Dear colleague,

The first derivation below is **wrong**. It predicts that the density of dislocation loops falls as $t^{-3/2}$, whereas my premises give $1/t$. Both versions make the mean radius grow as $t^{1/2}$, so that exponent will not tell you which is which.

## Premises

I model the end-of-range damage in your Si-preamorphised silicon as flat circular interstitial loops at constant temperature. A loop of radius $R$ holds $\pi\sigma R^2$ interstitials, where $\sigma$ is their number per unit loop area. There are $N$ loops per unit wafer area. Sums run over those loops, and $\langle\cdot\rangle$ is the number average. The stored content is

$$Q=\pi\sigma\sum R^2=\pi\sigma N\langle R^2\rangle. \tag{1}$$

The layer is closed: loops exchange interstitials, none escape to the surface or the bulk, and those in transit are left out of the balance. Loops neither nucleate nor merge, and a loop disappears when its radius reaches zero. Each obeys

$$\frac{dR}{dt}=A\left(\frac1{R_c}-\frac1R\right). \tag{2}$$

The critical radius $R_c(t)$, common to all loops, separates those that grow from those that shrink. I freeze the logarithms of $R$ in a loop's line energy and diffusion field, and take $A$ as a positive constant.

I assume that the late stage is self-similar: $R_c$ grows, and the fraction of loops larger than $R$ is a fixed function $S(u)$ of $u=R/R_c$, with $S(0)=1$. I also adopt the Lifshitz–Slyozov selection, that $S$ reaches zero at a finite upper edge faster than any power of the distance to that edge. Time is counted from a moment when this state already holds, with mean radius $R_0$ and density $N_0$.

## The wrong attempt

Take as the conserved quantity

$$\sum R^3=N\langle R^3\rangle=\text{constant}.\qquad\textbf{(wrong)} \tag{3}$$

Differentiating with (2) gives $\sum(R^2/R_c-R)=0$, so $R_c=\langle R^2\rangle/\langle R\rangle$. Self-similarity makes $\langle R^3\rangle$ proportional to $R_c^3$, hence $N\propto R_c^{-3}$.

With $\tau=\ln[R_c/R_c(0)]$, equation (2) becomes

$$\frac{du}{d\tau}=v(u)=\gamma\left(1-\frac1u\right)-u,\qquad \gamma=\frac{A}{R_c\,dR_c/dt}. \tag{4}$$

Loops obeying (2) cannot overtake one another in size, so the number $NS$ of loops larger than a given one stays constant along its trajectory. With $N\propto e^{-3\tau}$, this reads

$$v\,\frac{dS}{du}=3S. \tag{5}$$

Since $S$ depends on $u$ alone, $\gamma$ is constant. The zeros of $v$ solve $u^2-\gamma u+\gamma=0$. For $\gamma<4$ there is no real zero, and $S$ has no upper edge. For $\gamma>4$ the first zero is simple, and $S$ vanishes there as a power. The edge premise therefore selects $\gamma=4$, for which $v=-(2-u)^2/u$ and

$$R_c^2=R_c(0)^2+\tfrac12At. \tag{6}$$

For $0\le u<2$ put $w=u/(2-u)$, so that $du=2\,dw/(1+w)^2$. Equation (5) integrates to $S=(1+w)^3e^{-3w}$, and

$$\langle u\rangle=\int_0^2S\,du=2\int_0^\infty(1+w)e^{-3w}\,dw=\frac89.$$

Thus $\langle R\rangle=\frac89R_c$, and the attempt ends with

$$\langle R\rangle^2=R_0^2+\frac{32}{81}At,\qquad N=N_0\left(\frac{R_0}{\langle R\rangle}\right)^3.\qquad\textbf{(wrong)} \tag{7}$$

At long times this density falls as $t^{-3/2}$.

## The symptom

Count the interstitials. In a self-similar state $\langle R^2\rangle\propto\langle R\rangle^2$, so (1) and (7) give

$$\frac{Q(t)}{Q(0)}=\frac{R_0}{\langle R\rangle}. \tag{8}$$

The content decays as $t^{-1/2}$ at long times, in a layer that nothing can leave.

The leak is present before self-similarity is assumed. A disappearing loop holds nothing, so for any size distribution (1) and (2) give

$$\frac{dQ}{dt}=2\pi\sigma\sum R\,\frac{dR}{dt}=2\pi\sigma AN\left(\frac{\langle R\rangle}{R_c}-1\right). \tag{9}$$

Inserting the attempt's $R_c=\langle R^2\rangle/\langle R\rangle$ yields

$$\frac{dQ}{dt}=-2\pi\sigma AN\,\frac{\langle R^2\rangle-\langle R\rangle^2}{\langle R^2\rangle},$$

which is negative whenever the radii differ.

## The faulty line

The fault is equation (3). A loop is a disc of fixed thickness, and its content scales as $R^2$. Conserving $\sum R^3$ puts the critical radius above the mean radius. By (9), the shrinking loops then release more interstitials than the growing loops take up.

## The mended derivation

Conserve $\sum R^2$. Setting (9) to zero gives

$$R_c=\langle R\rangle, \tag{10}$$

and constant $N\langle R^2\rangle$ gives $N\propto R_c^{-2}$. Equation (4) did not use the constraint and stands. Equation (5) becomes $v\,dS/du=2S$. The argument about the zeros of $v$ does not depend on the factor on the right, so $\gamma=4$ and (6) survive. This is why the wrong attempt found the right growth exponent.

The distribution is now $S=(1+w)^2e^{-2w}$. Its mean is

$$\langle u\rangle=2\int_0^\infty e^{-2w}\,dw=1,$$

as (10) requires. Its second moment,

$$\langle u^2\rangle=\int_0^2 2uS\,du=8\int_0^\infty\frac{w\,e^{-2w}}{1+w}\,dw,$$

equals 1.11. The mended result is

$$\boxed{\langle R\rangle^2=R_0^2+\tfrac12At,\qquad N=\frac{N_0}{1+t/t_0},\qquad t_0=\frac{2R_0^2}{A}.} \tag{11}$$

For $t\gg t_0$,

$$\langle R\rangle\simeq\sqrt{\frac{At}{2}},\qquad N\simeq\frac{2Q}{\pi\sigma\langle u^2\rangle At}.$$

The mean radius grows as $t^{1/2}$, the density falls as $1/t$, and $Q$ stays fixed. Another constant $\gamma$ would replace the factor $\tfrac12$ in (6) by $2/\gamma$, so the edge premise sets the coefficient without affecting these exponents.

## The size of the error in your anneal

For your anneal at 850 °C I assume $A$ = 0.05 nm²/s, $R_0$ = 10 nm, $N_0$ = 3 × 10¹⁰ cm⁻² and $\sigma$ = 1.5 × 10¹⁵ cm⁻². These are round parameters of a model layer, and the numbers below belong to that model. They give $t_0$ = 1.11 h and $Q$ = 1.57 × 10¹⁴ cm⁻².

I start (7) and (11) from the same mean radius and density. The last column is the fraction (8) of its own initial content that the wrong solution retains.

| Time (h) | Mean radius, mended (nm) | Mean radius, wrong (nm) | Density, mended (cm⁻²) | Density, wrong (cm⁻²) | Content retained, wrong |
|---|---|---|---|---|---|
| 1 | 13.8 | 13.1 | 1.58 × 10¹⁰ | 1.34 × 10¹⁰ | 0.764 |
| 4 | 21.4 | 19.6 | 6.52 × 10⁹ | 3.98 × 10⁹ | 0.510 |
| 16 | 39.2 | 35.2 | 1.95 × 10⁹ | 6.89 × 10⁸ | 0.284 |

After 16 h the wrong radius is low by 10.3%, and this error tends to $1/9$ at long times. The wrong density is low by a factor of 2.83, which goes on growing, asymptotically as $t^{1/2}$. By then the wrong solution has lost 71.6% of its interstitials.

If you extract $A$ from the slope of $\langle R\rangle^2$ against time, both formulas offer a straight line. Reading that slope with (7) overestimates $A$ by the factor $81/64$, or 26.6%.

A logarithmic plot of density against time can also mislead you. The wrong solution has the local slope

$$\frac{d\ln N}{d\ln t}=-\frac32\,\frac{t}{t+\frac{81}{32}\frac{R_0^2}{A}},$$

which passes through $-1$ at $t=\frac{81}{16}\frac{R_0^2}{A}$. In the model that is 2.81 h, within your anneal.

The two densities start together and bend apart, the mended one towards $1/t$ and the wrong one towards $t^{-3/2}$, yet near the marked time the wrong curve mimics a $1/t$ law. The curves are (11) and (7) on logarithmic axes, both with $A$ = 0.05 nm²/s, $R_0$ = 10 nm and $N_0$ = 3 × 10¹⁰ cm⁻².

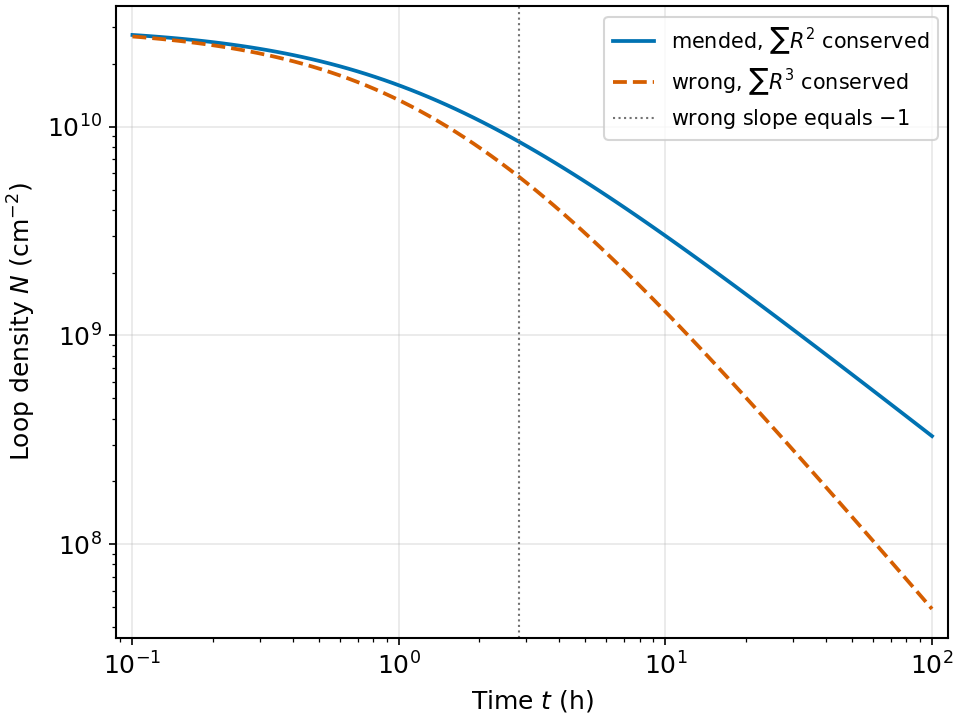

Plot $\ln N$ against $\ln\langle R\rangle$ instead, which removes both $A$ and the origin of time. The wrong solution has slope $-3$. Loops that coarsen self-similarly at fixed interstitial content have slope $-2$.